Relaxation damping and the K-factor bandwidth limit

Student: More pump gives a laser a higher relaxation frequency. Why can't I buy any modulation bandwidth I like with current?

Lecturer: Because the damping grows with the square of that frequency. We'll derive both from one model. Let N be the carrier density in the active volume V, S the photon density in the mode volume V_p, and Γ = V/V_p. The premises are:

(a) One lasing mode, uniform densities, and no spontaneous emission into the mode.
(b) Carriers recombine at the rate N/τ_n, apart from stimulated emission.
(c) The gain per length is g = a(N − N_tr)/(1 + εS). Here a is the differential gain without compression, N_tr the transparency density and ε the gain compression. All are constants.
(d) The pump P, in carriers per volume and time, follows the drive signal without delay or parasitic filtering. This is what "intrinsic" means here.
(e) The modulation is small, so we keep first-order deviations.

With group velocity v_g and photon lifetime τ_p,

dN/dt = P − N/τ_n − v_g g S
dS/dt = Γ v_g g S − S/τ_p

Student: Why does Γ stand in one equation and not in the other?

Lecturer: Stimulated emission makes V v_g g S photons per unit time. Dividing by V gives the carrier loss per volume; dividing by V_p gives the photon gain per volume, with the factor V/V_p = Γ.

Student: And the steady state?

Lecturer: For S > 0 the photon equation demands Γ v_g g = 1/τ_p. This fixes N for any chosen S, and the carrier equation then gives the pump: P = N/τ_n + S/(Γτ_p). Both terms rise with S, so we may use S as the control knob.

Now linearise. Write W = v_g g S for the stimulated rate and define

A = v_g a S/(1 + εS),  τ_ε = ε/(v_g a).

A is a rate and τ_ε is a time. They obey τ_ε A = εS/(1 + εS), so 1/(1 + εS) = 1 − τ_ε A. The derivatives at the steady state are

∂W/∂N = A
∂W/∂S = v_g a(N − N_tr)/(1 + εS)² = v_g g/(1 + εS) = (1 − τ_ε A)/(Γτ_p)

The deviations therefore satisfy

dδN/dt = δP − (1/τ_n + A) δN − [(1 − τ_ε A)/(Γτ_p)] δS
dδS/dt = ΓA δN − (τ_ε A/τ_p) δS

Student: Without compression the last term vanishes. So ε damps the photons directly?

Lecturer: Yes. An excess of photons lowers the gain below the loss. To see the total damping, differentiate the second equation, insert the first, and eliminate δN through ΓA δN = dδS/dt + (τ_ε A/τ_p) δS. The result is a driven oscillator:

d²δS/dt² + γ dδS/dt + ω_R² δS = ΓA δP

γ = 1/τ_n + A + τ_ε A/τ_p = 1/τ_n + A(1 + τ_ε/τ_p)

ω_R² = (1/τ_n + A) τ_ε A/τ_p + A(1 − τ_ε A)/τ_p = (A/τ_p)(1 + τ_ε/τ_n)

In ω_R² the two terms in A² cancel. By convention γ is the coefficient of the first derivative, and f_R = ω_R/(2π).

Student: So both are linear in A.

Lecturer: That is the whole reason for the K factor. Solve the second for A = τ_p ω_R²/(1 + τ_ε/τ_n), put it into the first, and use ω_R² = 4π² f_R²:

γ = K f_R² + γ_0,  γ_0 = 1/τ_n

K = 4π² (τ_p + τ_ε)/(1 + τ_ε/τ_n)

When τ_ε/τ_n is small compared with 1, dropping it gives the short form

K ≈ 4π² [τ_p + ε/(v_g a)].

The short form is larger than K by the fraction τ_ε/τ_n.

Student: Γ has disappeared. Suspicious.

Lecturer: It entered γ and ω_R² through the product Γ v_g g, which the steady state sets to 1/τ_p, and through the coupling product ΓA · (1 − τ_ε A)/(Γτ_p), where it cancels.

Next, the response. Take δP ∝ exp(iωt). Since γ and ω_R² are positive, free oscillations die out and the driven part remains. Normalised to zero frequency it is

H(ω) = ω_R²/(ω_R² − ω² + iωγ).

The emitted power is proportional to S, and a linear detector turns it into a proportional current. We define the 3 dB bandwidth by half the electrical power, |H|² = 1/2.

Student: A resonance peak could cross that level more than once.

Lecturer: Let's check. With u = ω_R² and x = ω², the condition is

(u − x)² + xγ² = 2u²,  or  x² + (γ² − 2u)x − u² = 0.

The product of the roots is −u² < 0, so there is one positive root:

x = u − γ²/2 + √[(u − γ²/2)² + u²].

The bandwidth is f_3dB = √x/(2π).

Student: Now you differentiate with respect to u and find a stationary point. That wouldn't convince me that it is a ceiling.

Lecturer: No derivative is needed. In the half-power condition the square (u − x)² cannot be negative, so xγ² ≤ 2u². Write κ = K/(4π²), which makes γ = κu + γ_0. Then

√x ≤ √2 u/(κu + γ_0) < √2/κ,

because γ_0 > 0. Dividing by 2π gives

f_3dB < √2/(2πκ) = 2π√2/K.

This holds at every pump level.

Student: A ceiling can be true and useless. Can the laser get near it?

Lecturer: Let τ_n grow without limit, so that γ_0 → 0 and κ → τ_p + τ_ε. The square vanishes when x = u, and the half-power condition then gives u = 2/κ². There f_3dB = f_R = 2π√2/K, so the ceiling is reached in this limit.

Student: But gain compression caps A. Since τ_ε A = εS/(1 + εS), it stays below 1. Perhaps that u is out of reach.

Lecturer: Good objection. In the same limit u = A/τ_p, so the required value is

τ_ε A = 2τ_p τ_ε/(τ_p + τ_ε)² ≤ 1/2,

because (τ_p + τ_ε)² − 4τ_p τ_ε = (τ_p − τ_ε)² ≥ 0. This corresponds to εS ≤ 1, a finite photon density. Hence no smaller coefficient than 2π√2 would hold for all τ_n.

Student: Then I'll shorten the photon lifetime and keep everything else.

Lecturer: K falls as τ_p falls, but it stays above 4π² τ_ε/(1 + τ_ε/τ_n). With a, ε, v_g and τ_n fixed, the bandwidth stays below √2 (1 + τ_ε/τ_n)/(2πτ_ε) for every τ_p.

Student: Numbers, please, for an InP membrane laser.

Lecturer: Take a model one with a photon lifetime of 1 ps. The assumed parameters are a group index of 4, so v_g = c/n_g, a differential gain a = 10⁻¹⁵ cm², a gain compression ε = 1.5 × 10⁻¹⁷ cm³ and a carrier lifetime τ_n = 0.5 ns. The results belong to this model.

The compression time is τ_ε = 2.00 ps, and τ_ε/τ_n = 0.00400. Then

K = 0.1180 ns
2π√2/K = 75.29 GHz

The short form gives K = 0.1185 ns. Now set three photon densities and use the formulas for A, ω_R², γ and x:

S = 5 × 10¹⁵ cm⁻³: f_R = 29.8 GHz, γ = 107 ns⁻¹, f_3dB = 43.58 GHz
S = 5 × 10¹⁶ cm⁻³: f_R = 73.8 GHz, γ = 645 ns⁻¹, f_3dB = 75.04 GHz
S = 2.5 × 10¹⁷ cm⁻³: f_R = 100 GHz, γ = 1190 ns⁻¹, f_3dB = 70.11 GHz

Student: From the second line to the third, f_R rises and the bandwidth falls.

Lecturer: There the added damping costs more than the higher f_R brings. All three bandwidths lie below the ceiling of 75.29 GHz. Shortening τ_p alone would keep this model below 112.9 GHz; to raise that second bound at fixed τ_n, you must reduce τ_ε = ε/(v_g a).

The bandwidth climbs to a maximum just below the ceiling 2π√2/K and then falls, while f_R keeps rising. Both frequencies are plotted against the photon density S, with τ_p = 1 ps, τ_n = 0.5 ns, n_g = 4, a = 10⁻¹⁵ cm² and ε = 1.5 × 10⁻¹⁷ cm³ held fixed.

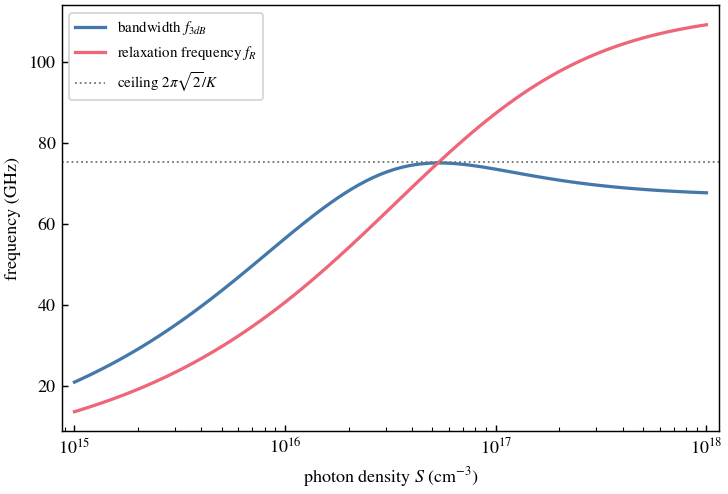

